Three settings of a model reactor are drawn as the black lines A, B and C. The model describes GaAs growing from trimethylgallium at 750 K, with surface constants chosen for illustration, not measured. Precursor crosses a gas film to the surface at the rate

$$\text{supply}=h\,(c_b-c),$$

where $c$ is its concentration at the surface, $c_b$ that in the bulk gas, and $h$ the transport coefficient of the film. The horizontal axis shows $c$ multiplied by a fixed adsorption constant $K$. The red consumption curve is the same for all three settings.

One line is the base setting. Changing only $h$ gave a second line, and changing only $c_b$ gave the third.

1. Which line is the base, and what was done to reach each of the others?
2. The reactor is running at the leftmost dot of the base line. Which of the two changes slows growth more?

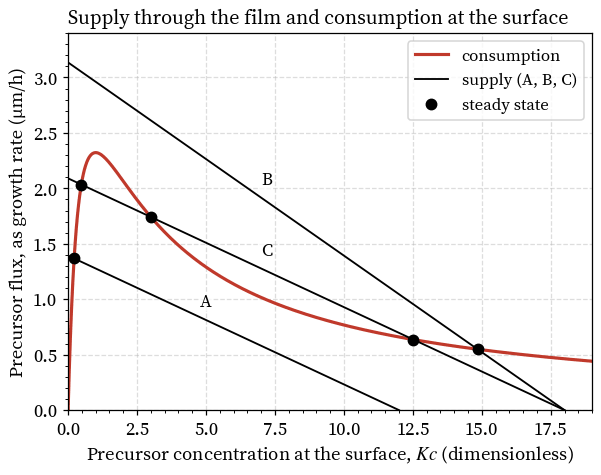

**Reading the settings.** Supply stops when $c=c_b$, so a line's foot on the horizontal axis marks $Kc_b$. Its steepness is proportional to $h$. The base must therefore share its foot with one line and its slope with the other.

B and C meet at the same foot. A and C are parallel: their drops are about $1.4/12$ and $2.1/18$, both 0.12 µm/h per unit of $Kc$. Only C belongs to both pairs, so C is the base. A has $c_b$ cut to $12/18$, or two thirds. B has $h$ raised by a factor of about $3.1/2.1\approx1.5$.

**Finding where the reactor goes.** A crossing is a steady state, and its height is the growth rate. Between crossings, compare the two fluxes. Where black lies above red, precursor accumulates and the state moves right; where red lies above black, it moves left.

Try this on C. On both sides of the middle dot the motion leads away from it, so the reactor can hold only the outer two states.

Now switch from C's leftmost dot to B. Black lies above red all the way to B's single dot, so the surface fills with precursor until it arrives there. Compare the heights of the two dots: growth has fallen to roughly a quarter. Switching to A instead moves the state slightly left and costs only about a third of the growth. **The better transport does more harm than the leaner gas.**

The cause is the falling part of the red curve. Adsorbed precursor needs empty neighbouring sites to react, and a crowded surface has few left.

**Using the settings.** Suppose the reactor is stuck at C's rightmost dot. Which setting would you choose to speed it up? On A, red lies above black everywhere to the right of the only crossing, so the state travels left until it gets there. Cutting the precursor by a third more than doubles the growth rate. If $c_b$ is then restored, the state settles at C's leftmost dot, because it now starts to the left of the middle one.